# Shielding and saturation limits of a soft magnetic package sleeve

## Problem

A magnetic memory sits in a cylindrical package of diameter 10 mm. A long coaxial sleeve of a NiFe-type soft magnetic alloy, with wall thickness $t$ = 0.3 mm, fits the package without a gap. A static uniform field $B_0$ acts perpendicular to the axis. The memory is specified for interior fields up to $B_{\text{tol}}$ = 0.5 mT.

The alloy is a model material with assumed relative permeability $\mu$ = 10000 and assumed saturation flux density $B_s$ = 1.0 T. It obeys $\mathbf B=\mu_0\mu\mathbf H$, without hysteresis, as long as $|\mathbf B|\le B_s$. The package interior and the surroundings have permeability $\mu_0$, there are no free currents, and the sleeve is treated as infinitely long.

Find

1. the shielding factor, and the interior field and peak wall field at $B_0$ = 10 mT;
2. the applied field at which the wall begins to saturate, and whether saturation or the memory's tolerance sets the limit of guaranteed operation;
3. the wall thickness that keeps a sleeve of the same bore just unsaturated at $B_0$ = 50 mT.

## Result

Let $a$ and $b=a+t$ be the inner and outer radii, and $B_i$ the interior field. The transverse shielding factor is

$$S\equiv\frac{B_0}{B_i}=1+\frac{(\mu-1)^2}{4\mu}\left(1-\frac{a^2}{b^2}\right).$$

Saturation begins at the inner wall surface, when the applied field reaches

$$B_{\text{on}}=\frac{S\,B_s}{\mu}.$$

For $\mu\gg1$, $t\ll b$ and $\mu t/(2b)\gg1$ this becomes $B_{\text{on}}\approx B_s t/(2b)$.

| Quantity | Value for the model sleeve |
|---|---|
| Shielding factor $S$ | 276 |
| Interior field at 10 mT applied | 0.0362 mT |
| Onset of saturation $B_{\text{on}}$ | 27.6 mT |
| Wall thickness for 50 mT applied | 0.589 mm |

## Solution

### Field in the three regions

Without free currents, $\mathbf H=-\nabla\varphi$, and $\varphi$ obeys Laplace's equation in each region. Let $r$ be the distance from the axis and $\theta$ the angle from the direction of the applied field, with $H_0=B_0/\mu_0$ and $H_i=B_i/\mu_0$. Take

$$\varphi=\cos\theta\times\begin{cases}-H_i r, & r<a\\ p\,r+q/r, & a<r<b\\ -H_0 r+d/r, & r>b.\end{cases}$$

Here $p$ has the unit A/m, while $q$ and $d$ have the unit A m. The interior field is therefore uniform.

At each surface $\varphi$ and the radial component of $\mathbf B$ are continuous. At $r=a$ this gives

$$p+\frac{q}{a^2}=-H_i,\qquad \mu\left(p-\frac{q}{a^2}\right)=-H_i,$$

and hence

$$p=-\frac{\mu+1}{2\mu}H_i,\qquad q=-\frac{\mu-1}{2\mu}a^2H_i.$$

At $r=b$ the conditions are

$$p+\frac{q}{b^2}=-H_0+\frac{d}{b^2},\qquad \mu\left(p-\frac{q}{b^2}\right)=-H_0-\frac{d}{b^2}.$$

Their sum eliminates $d$:

$$(\mu+1)p-(\mu-1)\frac{q}{b^2}=-2H_0.$$

Inserting $p$ and $q$ yields

$$S=\frac{H_0}{H_i}=\frac{(\mu+1)^2-(\mu-1)^2a^2/b^2}{4\mu}.$$

Since $(\mu+1)^2=(\mu-1)^2+4\mu$, this is the stated shielding factor.

### Where the wall saturates first

The flux density in the wall follows from $\mathbf B=-\mu_0\mu\nabla\varphi$:

$$B_r=\frac{B_i}{2}\left[(\mu+1)-(\mu-1)\frac{a^2}{r^2}\right]\cos\theta,$$

$$B_\theta=-\frac{B_i}{2}\left[(\mu+1)+(\mu-1)\frac{a^2}{r^2}\right]\sin\theta.$$

With $P=\mu+1$ and $Q=(\mu-1)a^2/r^2$,

$$|\mathbf B|^2=\frac{B_i^2}{4}\left(P^2+Q^2-2PQ\cos2\theta\right).$$

For $\mu>1$ both $P$ and $Q$ are positive, so the maximum over angle lies at $\theta=\pm\pi/2$, where $|\mathbf B|=B_i(P+Q)/2$. As $Q$ falls with $r$, the largest value occurs at $r=a$:

$$B_{\max}=\mu B_i=\frac{\mu B_0}{S}.$$

Setting $B_{\max}=B_s$ gives $B_{\text{on}}=SB_s/\mu$. At onset the interior field is $B_s/\mu$, whatever the radii.

### The thin-wall rule

Dividing the shielding factor by $\mu$ gives

$$\frac{B_{\text{on}}}{B_s}=\frac1\mu+\frac14\left(1-\frac1\mu\right)^2\left(1-\frac{a^2}{b^2}\right).$$

With $a=b-t$,

$$\frac14\left(1-\frac{a^2}{b^2}\right)=\frac{t}{2b}\left(1-\frac{t}{2b}\right).$$

Under the three conditions stated with the result, the leading term is $t/(2b)$.

The factor $2b$ also follows from the flux. Per unit length, the flux through one wall section at $\theta=\pi/2$ is

$$\int_a^b|B_\theta|\,dr=\frac{B_i t}{2}\left[(\mu+1)+(\mu-1)\frac ab\right].$$

For $\mu\to\infty$ at fixed radii this tends to $2bB_0$. The mean wall field is then $2bB_0/t$.

### 1. Shielding at the given field

The radii are $a$ = 5 mm and $b$ = 5.30 mm, so $1-a^2/b^2$ = 0.1100. Therefore

$S$ = 1 + (10000 − 1)² × 0.1100 / (4 × 10000) = 276.

The interior field is

$B_i=B_0/S$ = 10 mT / 276 = 0.0362 mT.

The peak wall field is $\mu B_i$ = 10000 × 0.0362 mT = 0.362 T. It lies below $B_s$ = 1.0 T, so the linear solution applies.

### 2. Onset of saturation and the operating limit

The onset field is

$B_{\text{on}}=SB_s/\mu$ = 276 × 1.0 T / 10000 = 27.6 mT.

The thin-wall rule gives

$B_st/(2b)$ = 1.0 T × 0.3 mm / (2 × 5.30 mm) = 28.3 mT,

which is 2.6 % above the onset.

Operation is guaranteed by the linear solution if two conditions hold: $B_0\le SB_{\text{tol}}$ for the memory and $B_0\le SB_s/\mu$ for the wall. Together they read

$$B_0\le S\,\min\left(B_{\text{tol}},\,\frac{B_s}{\mu}\right).$$

Here $B_s/\mu$ = 0.100 mT is smaller than $B_{\text{tol}}$ = 0.5 mT. Saturation therefore sets the guaranteed limit, at 27.6 mT. The value $SB_{\text{tol}}$ = 138 mT lies beyond the onset, where the constant-$\mu$ solution no longer applies.

### 3. Thickness for the stronger field

Setting $B_{\text{on}}=B_0$ and solving for the outer radius gives

$$b=\frac{(\mu-1)\,a}{\sqrt{(\mu+1)^2-4\mu^2B_0/B_s}}.$$

For $B_0$ = 50 mT this yields $b$ = 5.59 mm and

$t=b-a$ = 5.59 mm − 5 mm = 0.589 mm.

The thin-wall rule, solved with $b=a+t$, would give

$$t=\frac{2aB_0}{B_s-2B_0},$$

or 0.556 mm. That wall is too thin to prevent the onset of saturation.

The square root also sets a ceiling. As $b\to\infty$ at fixed $a$, the onset field rises towards $B_s(\mu+1)^2/(4\mu^2)$ = 250 mT. At or above this applied field, no finite wall thickness keeps the model sleeve wholly unsaturated.

The full onset field and the thin-wall rule are compared here as functions of the wall thickness $t$, with $a$ = 5 mm, $\mu$ = 10000 and $B_s$ = 1.0 T held fixed. The two nearly coincide for thin walls, but for thick walls the rule climbs past the ceiling, while the full result levels off below it.

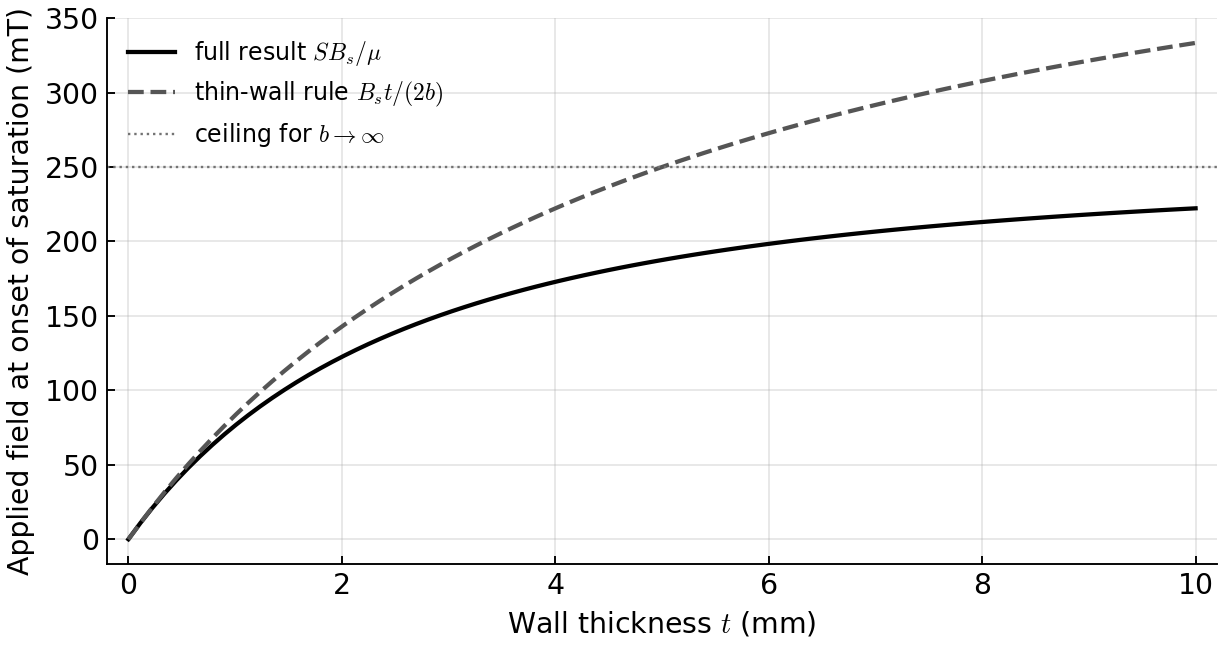

